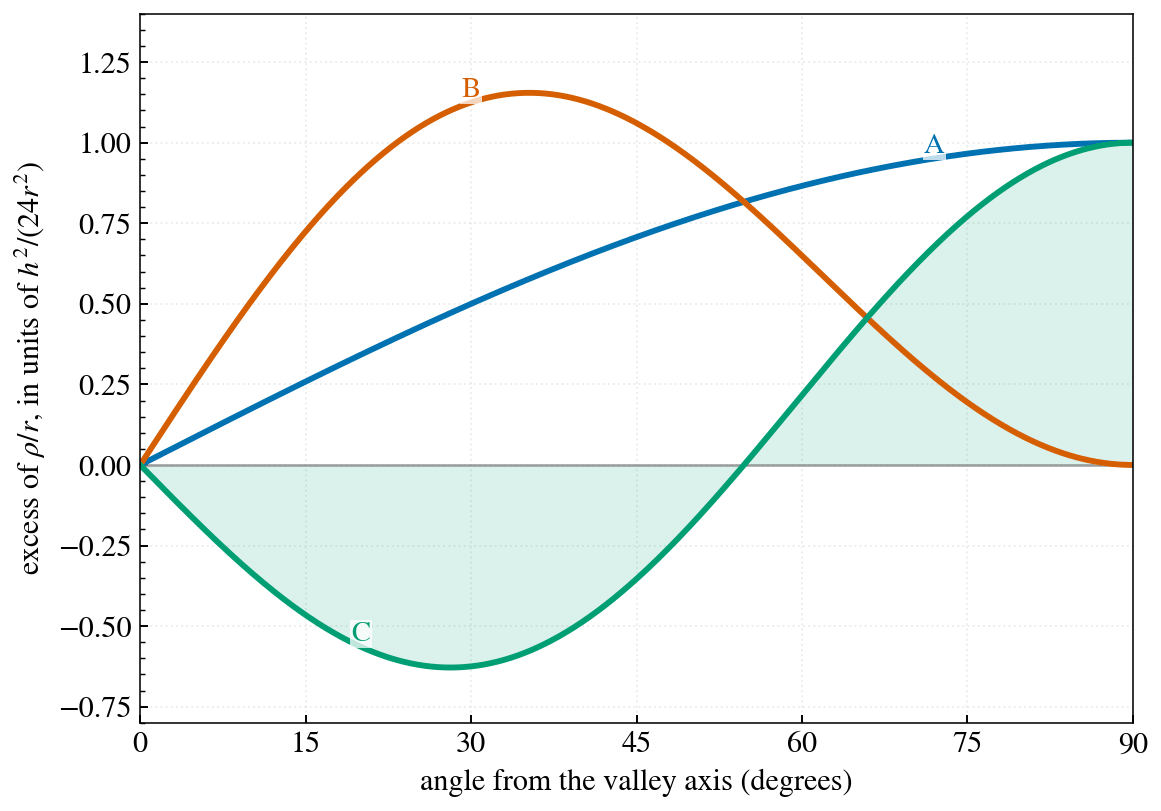

We're calculating a donor electron in silicon, in a single-valley model, on a grid of ring-shaped cells. Each cell takes the ion's Coulomb attraction from its centre point. These curves show the leading error, by direction from the ion: above zero means too much attraction. Orange comes from the radial spacing, teal from the spacing along the valley axis, and blue is their sum for equal spacings $h$.

Look at the teal shading. Find where the curve crosses zero, then multiply each lobe's width by its greatest height or depth. You get about 35 degrees both times: one lobe is wide and shallow, the other narrow and tall.

In fact, the areas cancel exactly. The teal curve is the slope of $-\cos\theta\,\sin^2\theta$, with $\theta$ the angle plotted here. That function is zero on the axis and zero again at 90 degrees, so the net area is zero.

Close to the ion, but many cells away from it, the electron density is nearly the same in all directions. There, plain area is what counts, and the axial error vanishes from the energy.

Now follow orange. It never goes negative, so nothing cancels it. Thinner slices along the axis would shrink teal, whose total is already zero. To reduce this overbinding, refine the radial spacing.